# Appendix. The Logan–Wolynes criterion in a three-level model

In local random matrix theory, the flow of vibrational energy out of a zero-order state is governed by the transition parameter

$$T=\frac{2\pi}{3}\Big[\sum_Q \langle|V_Q|\rangle\,\rho_Q\Big]^2 . \tag{1}$$

Here $Q$ labels the classes of states that are coupled directly to the given state, sorted by the number of vibrational quanta exchanged. The quantity $\langle|V_Q|\rangle$ is the mean modulus of the coupling to class $Q$, and $\rho_Q$ is the number of states of that class per unit energy at the energy considered. The Logan–Wolynes criterion assigns localised states to $T<1$ and energy flow to $T>1$. The criterion is derived below in closed form for one level coupled to two others, and then for any number of neighbours. One further premise gives the flow rate above the threshold.

## 1. Model and conventions

The zero-order states $j$ are products of oscillator states, with energies $\varepsilon_j$. Anharmonic terms couple them through real matrix elements. The couplings are taken to form a Cayley tree: each state has $K$ onward neighbours $n=1,\dots,K$, reached through elements $V_n$, and there are no closed loops.

Let $G_j$ be the diagonal element on $j$ of the resolvent $(z-H)^{-1}$ of the branch that starts at $j$, with $z=E+i\eta$ and $\eta>0$. The branches that start at the neighbours are joined through $j$ alone, so they can be eliminated one by one:

$$G_j=\frac{1}{z-\varepsilon_j-S_j},\qquad S_j=\sum_{n=1}^{K}V_n^2\,G_n . \tag{2}$$

Write the self-energy as $S_j=R_j-i\Delta_j$, and define the detuning $x_n=E-\varepsilon_n-R_n$, which includes the level shift. The imaginary part of Eq. (2) is then

$$\Delta_j=\sum_{n=1}^{K}\frac{V_n^2\,(\eta+\Delta_n)}{x_n^2+(\eta+\Delta_n)^2}. \tag{3}$$

An energy-independent $\Delta_j$ makes the amplitude on $j$ decay as $e^{-\Delta_j t/\hbar}$, so $\Delta_j$ is a half width and the population decays at the rate $2\Delta_j/\hbar$. Two premises turn Eq. (3) into a closed problem.

**Premise A.** The detunings $x_n$ are independent Gaussian variables with zero mean and standard deviations $\sigma_n$. Every state has the same set of onward couplings $V_n$ and spreads $\sigma_n$. The local density of states contributed by neighbour $n$ is the value of its Gaussian at resonance,

$$\rho_n=\frac{1}{\sqrt{2\pi}\,\sigma_n}. \tag{4}$$

**Premise B.** Each $\Delta_n$ on the right of Eq. (3) is replaced by one number $\Delta_{\rm mp}$. This number must equal the most probable value of the resulting $\Delta_j$, defined as the position of the maximum of the probability density of $\Delta_j$.

The states are called localised if $\Delta_{\rm mp}$ vanishes in proportion to $\eta$. The rate of intramolecular vibrational energy redistribution is defined as $k_{\rm IVR}=2\Delta_{\rm mp}/\hbar$ in the limit $\eta\to0$.

Under premise B the rest of the tree enters through the single half width $\mu=\eta+\Delta_{\rm mp}$ of the neighbours. The smallest $K$ for which the tree branches, and for which Eq. (1) can contain a sum, is $K=2$. The problem is then that of three levels, a central level 0 and two damped neighbours:

$$z-H_{\rm eff}=\begin{pmatrix} z-\varepsilon_0 & -V_1 & -V_2\\ -V_1 & x_1+i\mu & 0\\ -V_2 & 0 & x_2+i\mu\end{pmatrix}.$$

Inverting this matrix gives the self-energy $V_1^2/(x_1+i\mu)+V_2^2/(x_2+i\mu)$ of the central level. Its half width is therefore

$$\Delta=\mu y,\qquad y=y_1+y_2,\qquad y_n=\frac{V_n^2}{x_n^2+\mu^2}. \tag{5}$$

The random variable $y$ is the factor by which a width is multiplied in passing from one generation of the tree to the preceding one.

## 2. Distribution of the width

A given value of $y_n$ arises from the two detunings $x_n=\pm(V_n^2/y_n-\mu^2)^{1/2}$. Multiplying the Gaussian by $|dx_n/dy_n|$ and adding both contributions gives the probability density

$$p_n(y_n)=L_{a_n}(y_n)\,\frac{e^{\mu^2/2\sigma_n^2}}{\sqrt{1-\mu^2y_n/V_n^2}},\qquad 0<y_n<\frac{V_n^2}{\mu^2}, \tag{6}$$

where

$$L_a(y)=\sqrt{\frac{a}{2\pi}}\;y^{-3/2}e^{-a/2y},\qquad a_n=\frac{V_n^2}{\sigma_n^2}=2\pi V_n^2\rho_n^2 . \tag{7}$$

The function $L_a$ is the Lévy density of scale $a$. Localisation concerns the limit $\mu\to0$, in which the second factor in Eq. (6) tends to 1 and the upper bound on $y_n$ tends to infinity. In this limit each $y_n$ has the density $L_{a_n}$, whatever the ratio $|V_n|/\sigma_n$.

The Laplace transform of the Lévy density is the standard integral

$$\int_0^\infty e^{-sy}L_a(y)\,dy=e^{-\sqrt{2as}},\qquad s\ge0 . \tag{8}$$

The transform of a sum of independent variables is the product of their transforms. The exponents in Eq. (8) therefore add, and $y=y_1+y_2$ again has a Lévy density, with

$$\sqrt a=\sqrt{a_1}+\sqrt{a_2}=\sqrt{2\pi}\,\big(|V_1|\rho_1+|V_2|\rho_2\big). \tag{9}$$

The logarithmic derivative of $L_a$ is $-3/(2y)+a/(2y^2)$. It changes sign once, at $y=a/3$, so the most probable value of $y$ is

$$y_{\rm mp}=\frac a3=\frac{2\pi}{3}\big(|V_1|\rho_1+|V_2|\rho_2\big)^2=T . \tag{10}$$

This is Eq. (1) for two classes with one member each, obtained without an expansion in the couplings. It identifies $T$ as the most probable amplification of a small width in one generation.

The factor $1/3$ comes from the power $y^{-3/2}$ and from the convention in premise B. The density of $\ln y$, which is $yL_a(y)$, peaks at $y=a$ instead. The constant $2\pi/3$ thus belongs to the maximum of the density of the width itself.

## 3. The threshold

Equations (5) and (10) turn premise B, for $\mu\to0$, into

$$\Delta_{\rm mp}=T\,(\eta+\Delta_{\rm mp}). \tag{11}$$

Iteration from $\Delta_{\rm mp}=0$ adds one generation of the tree at each step and produces the series $\eta\,(T+T^2+\cdots)$. For $T<1$ the series converges to

$$\Delta_{\rm mp}=\frac{T}{1-T}\,\eta . \tag{12}$$

Then $\mu=\eta/(1-T)$ vanishes with $\eta$, as the derivation of Eq. (11) requires. The states are localised and $k_{\rm IVR}=0$.

For $T>1$, Eq. (11) has no non-negative solution at $\eta>0$. A small initial width is multiplied by $T$ in each generation, even at $\eta=0$, until it leaves the range of small $\mu$. The localised solution therefore loses its stability at $T=1$.

The divergence in Eq. (12) describes the spreading of the wave function. For a solution of the Schrödinger equation at energy $E$, the elimination that led to Eq. (2) gives the amplitudes $\psi_n=V_n\psi_j/x_n$. Let $W_j$ be the weight on all states beyond $j$, divided by $|\psi_j|^2$. It obeys

$$W_j=\sum_n\frac{V_n^2}{x_n^2}\,(1+W_n).$$

This is Eq. (3) for the ratio $\Delta_j/\eta$ in the limit $\eta\to0$, so premise B gives $W_{\rm mp}=T/(1-T)$. The corresponding share of the weight on the starting state is

$$Z=\frac{1}{1+W_{\rm mp}}=1-T , \tag{13}$$

which falls to zero at the threshold.

## 4. Comparison with the general statement

The product rule behind Eq. (9) holds for any number of factors. For $K$ Gaussian neighbours it gives $\sqrt a=\sqrt{2\pi}\sum_n|V_n|\rho_n$. Let class $Q$ contain $K_Q$ neighbours with a common spread, and hence a common density $\rho_{{\rm loc},Q}$. Define $\rho_Q=K_Q\,\rho_{{\rm loc},Q}$, and let $\langle|V_Q|\rangle$ be the arithmetic mean over the class. Then $a/3$ is Eq. (1), and for a single class

$$T=\frac{2\pi}{3}\big(K\langle|V|\rangle\rho_{\rm loc}\big)^2 . \tag{14}$$

When the neighbours are many, the Gaussian form can be dropped. Let the detunings be independent with density $\rho_{\rm loc}\,\chi(\rho_{\rm loc}x)$, where $\chi$ is bounded, continuous at the origin and normalised, with $\chi(0)=1$. Let the couplings be independent random variables with finite $\langle|V|\rangle$, independent also of the detunings. For $\mu\to0$ the Laplace transform of the density of $y$ is

$$\Big[1-\rho_{\rm loc}\int_{-\infty}^{\infty}\chi(\rho_{\rm loc}x)\,\big\langle 1-e^{-sV^2/x^2}\big\rangle\,dx\Big]^K .$$

Now take $K\to\infty$ at fixed $K\rho_{\rm loc}$. By dominated convergence $\chi$ may be replaced by 1 in the integral. The substitution $u=1/x$ and an integration by parts give

$$\int_{-\infty}^{\infty}\big(1-e^{-sV^2/x^2}\big)\,dx=2|V|\sqrt{\pi s}.$$

The transform tends to $\exp(-2\sqrt{\pi s}\,K\rho_{\rm loc}\langle|V|\rangle)$. By Eq. (8) this is a Lévy law with $a=2\pi(K\langle|V|\rangle\rho_{\rm loc})^2$, and Eq. (14) follows again. Several classes multiply their transforms and give Eq. (1).

The three-level Gaussian model thus has the same law for $y$ as the limit of many neighbours. In both, $T$ contains the mean modulus of the couplings and the density of the directly coupled states.

## 5. The flow rate

The Lévy density has no finite mean, because $yL_a(y)$ falls off as $y^{-1/2}$. At finite $\mu$ the mean of $\Delta$ is finite. Under premise A it is a sum of Gaussian averages of Lorentzians,

$$m(\mu)=\pi\sum_nV_n^2\rho_n\,\phi\Big(\frac{\mu}{\sqrt2\,\sigma_n}\Big), \tag{15}$$

with

$$\phi(t)=e^{t^2}\operatorname{erfc}t=\frac{2}{\sqrt\pi}\int_0^\infty e^{-u^2-2tu}\,du .$$

The integral shows that $\phi$ decreases from $\phi(0)=1$, that $\phi(t)\ge1-2t/\sqrt\pi$, and that $\phi(t)$ approaches $1/(\sqrt\pi\,t)$ at large $t$. At $\mu\to0$ the mean gives the local golden-rule rate,

$$k_{\rm GR}=\frac{2}{\hbar}\,m(0)=\frac{2\pi}{\hbar}\sum_nV_n^2\rho_n=\frac{2\pi}{\hbar}\sum_Q\langle V_Q^2\rangle\rho_Q . \tag{16}$$

This rate is non-zero on both sides of $T=1$. In the localised regime it comes from detunings $|x_n|\lesssim\mu$, which have a probability of order $\rho_n\mu$ and give a width of order $V_n^2/\mu$. The product stays finite as $\mu\to0$, while the most probable width vanishes.

A closed equation for the most probable width at finite $\mu$ follows from a third premise.

**Premise C.** At finite $\mu$ the density of $\Delta$ is taken to be the Lévy density of Section 2, whose scale in the variable $\Delta$ is $\lambda=a\mu$ with $a/3=T$, multiplied by a decaying exponential and renormalised. The decay constant is chosen to reproduce the mean of Eq. (15).

By Eq. (8), a factor $e^{-s\Delta}$ gives the mean $\sqrt{(\lambda/2)/s}$, so $s=(\lambda/2)/m^2$. The normalised density is

$$f(\Delta)=\sqrt{\frac{\lambda}{2\pi}}\;\Delta^{-3/2}\exp\Big[-\frac{\lambda}{2\Delta}\,\frac{(\Delta-m)^2}{m^2}\Big]. \tag{17}$$

Its logarithmic derivative is $-3/(2\Delta)+\lambda/(2\Delta^2)-(\lambda/2)/m^2$. Setting this to zero at $\Delta=\Delta_{\rm mp}$ gives

$$\frac{\Delta_{\rm mp}^2}{m(\mu)^2}+\frac{\Delta_{\rm mp}}{T(\eta+\Delta_{\rm mp})}=1 . \tag{18}$$

The left side increases from zero without bound as $\Delta_{\rm mp}$ grows, so there is one solution for each $\eta>0$. For $T<1$, the second term cannot exceed 1, which bounds $\Delta_{\rm mp}$ by the value in Eq. (12). For $T>1$, the second term is below $1/T$, so the first stays above $1-1/T$ and the width survives the limit $\eta\to0$. In that limit

$$\Delta_{\rm mp}=m(\Delta_{\rm mp})\sqrt{1-\frac1T},\qquad T>1 . \tag{19}$$

If $\Delta_{\rm mp}\ll\sigma_n$ for all $n$, the mean may be replaced by $m(0)$, and

$$k_{\rm IVR}=k_{\rm GR}\sqrt{1-\frac1T}. \tag{20}$$

This rate rises from zero at $T=1$ and tends to the local golden-rule rate at large $T$. Equation (19) makes $\Delta_{\rm mp}$ vanish as $T\to1$ from above, so Eq. (20) describes the onset for every $K$, including the three-level model.

## 6. Approach to the golden rule

For $K$ neighbours with equal $|V|$ and $\sigma$, the parameter is $T=K^2V^2/3\sigma^2$ and the mean is $m(0)=3\sqrt{\pi/2}\;\sigma T/K$. Equation (19) becomes an equation for the ratio $r=k_{\rm IVR}/k_{\rm GR}$:

$$r=\sqrt{1-\frac1T}\;\phi\Big(\frac{3\sqrt\pi}{2}\,\frac{T\,r}{K}\Big). \tag{21}$$

The bounds on $\phi$, together with $r<1$, give

$$\Big(1-3\,\frac{T}{K}\Big)\sqrt{1-\frac1T}\;\le\;r\;\le\;\sqrt{1-\frac1T}. \tag{22}$$

Equation (20) therefore holds for $T\ll K$, and the golden-rule rate is reached in the window $1\ll T\ll K$. The table lists the solutions $r$ of Eq. (21).

| $T$ | $K$ = 2 | $K$ = 20 | $K$ = 200 | $K\to\infty$, Eq. (20) |
|---|---|---|---|---|
| 1.1 | 0.218 | 0.288 | 0.300 | 0.302 |
| 3 | 0.306 | 0.629 | 0.788 | 0.816 |
| 10 | 0.194 | 0.508 | 0.840 | 0.949 |

For $K=2$ the window does not exist, and the ratio first rises and then falls. When the couplings grow at fixed spreads, the large-$t$ form of $\phi$ gives $m(\mu)\to\sum_nV_n^2/\mu$, and Eq. (19) gives $\Delta_{\rm mp}\to(V_1^2+V_2^2)^{1/2}$. The rate of the three-level model then grows linearly with the couplings, whereas $k_{\rm GR}$ grows quadratically.

## 7. What each premise determines

The threshold follows from the tree together with premises A and B. The role of premise C is seen by returning to Eq. (6), for neighbours with equal $|V|$ and $\sigma$. At fixed $y_n$, the inverse square root in that equation equals $\exp[(\mu/V)^2y_n/2]$ up to terms of order $\mu^4$. In the convolution the $y_n$ add up to $y$, so the density of $y$ is proportional to $L_a(y)\exp[(\mu/V)^2y/2]$ to the same order, with $a/3=T$. Its maximum obeys $3(T-y)+\mu^2y^2/V^2=0$, which gives

$$y_{\rm mp}=T+\frac{1}{3}\Big(\frac{T\mu}{V}\Big)^2+O(\mu^4). \tag{23}$$

At $\eta=0$, a non-zero self-consistent width requires $y_{\rm mp}=1$, that is, $T=1-(\mu/V)^2/3+O(\mu^4)$. This small solution lies below the threshold. An initial width smaller than it has $y_{\rm mp}<1$ and shrinks, so the localised solution remains stable up to $T=1$. Premises A and B alone give no solution that tends to zero as $T\to1$ from above. The continuous onset in Eqs. (19) and (20) is thus a consequence of premise C.

## 8. Numerical example: inversion of a model ring

The model system is a ring-shaped precursor molecule of a deposition gas, excited just above the barrier to inversion of its ring. All its parameters are assumed, and the results belong to the model. Energies are quoted as wavenumbers.

Neighbour 1 is reached through a cubic term, with an assumed coupling $|V_1|$ = 6 cm⁻¹ and an assumed spread $\sigma_1$ = 10 cm⁻¹. Neighbour 2 is reached through a quartic term, with assumed values $|V_2|$ = 2 cm⁻¹ and $\sigma_2$ = 5 cm⁻¹. Equation (4) gives $\rho_1$ = 0.0399 and $\rho_2$ = 0.0798 states per cm⁻¹. The products $|V_1|\rho_1$ and $|V_2|\rho_2$ are 0.239 and 0.160, and Eq. (10) gives $T$ = 0.333.

Further excitation is represented by multiplying both couplings by a factor $g$ at fixed spreads. Both $T$ and $k_{\rm GR}$ then scale as $g^2$, and the threshold lies at $g$ = 1.73.

The flow rate is linked to the reaction by a kinetic premise. Let $P$ be the population of the reactant states and $P^\ddagger$ that of the states from which the ring inverts with rate constant $\nu$. Let $q\ll1$ be the equilibrium value of $P^\ddagger/P$. Energy flow is taken to relax $P^\ddagger$ towards $qP$ at the rate $k_{\rm IVR}$, and $P^\ddagger$ is taken to be stationary:

$$k_{\rm IVR}\,(qP-P^\ddagger)=\nu P^\ddagger .$$

The reaction flux $\nu P^\ddagger$ then equals $\kappa\,\nu qP$, with

$$\kappa=\frac{k_{\rm IVR}}{k_{\rm IVR}+\nu}. \tag{24}$$

The product $\nu q$ is the statistical (RRKM) rate constant, which results when $P^\ddagger$ keeps its equilibrium value, and $\kappa$ is the factor by which finite energy flow reduces it. The next table uses an assumed $\nu$ = 5 ps⁻¹, with $Z$ from Eq. (13), $k_{\rm GR}$ from Eq. (16) and $k_{\rm IVR}$ from Eq. (19).

| $g$ | $T$ | $Z$ | $k_{\rm GR}$ (ps⁻¹) | $k_{\rm IVR}$ (ps⁻¹) | $\kappa$ |
|---|---|---|---|---|---|
| 1 | 0.333 | 0.667 | 2.08 | 0 | 0 |
| 1.5 | 0.750 | 0.250 | 4.67 | 0 | 0 |
| 2 | 1.33 | – | 8.31 | 2.49 | 0.332 |
| 3 | 3 | – | 18.7 | 5.75 | 0.535 |
| 5 | 8.33 | – | 51.9 | 11.0 | 0.688 |

In the first two rows the golden-rule rate is finite, but the states are localised and the stationary reaction flux vanishes.

How closely does the flow rate of the model ring follow the golden rule as the couplings grow? The plot shows $k_{\rm GR}$ and $k_{\rm IVR}$ against $g$ at the fixed spreads $\sigma_1$ = 10 cm⁻¹ and $\sigma_2$ = 5 cm⁻¹: the golden-rule rate passes smoothly through the threshold at $g$ = 1.73, whereas the flow rate is zero up to that point. Beyond it the approximation of Eq. (20) shares the onset of Eq. (19) but then follows the quadratic growth of $k_{\rm GR}$, while the self-consistent rate of Eq. (19) grows only about linearly and falls ever further behind.

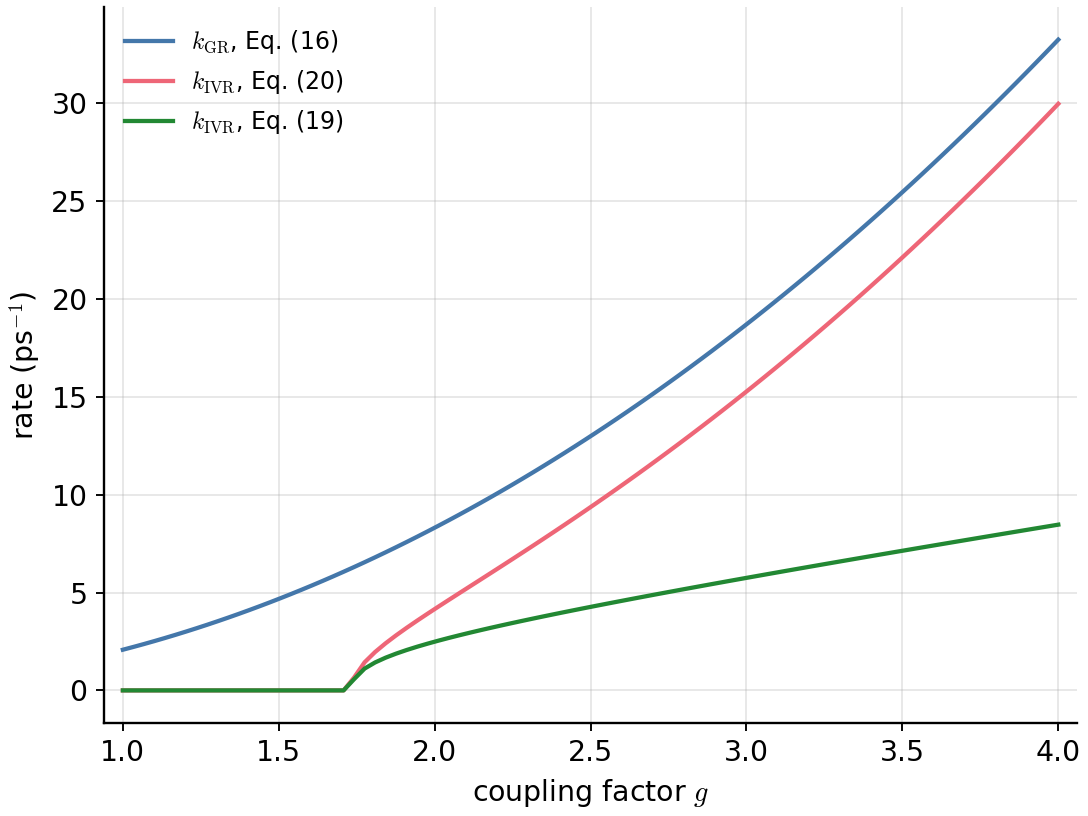

The row with $g$ = 2 shows the effect of summing over classes before squaring. The cubic neighbour alone would give $T$ = 0.480 and the quartic neighbour alone 0.213. Their sum, 0.693, is below 1. The cross term in Eq. (10) adds 0.640 and carries the model over the threshold.

In the same row the self-consistent half width is 6.61 cm⁻¹, which exceeds $\sigma_2$, so the condition for Eq. (20) is not met. That equation would give 4.16 ps⁻¹, larger than the 2.49 ps⁻¹ obtained from Eq. (19). With the latter rate, the model ring inverts at 0.332 times its statistical rate.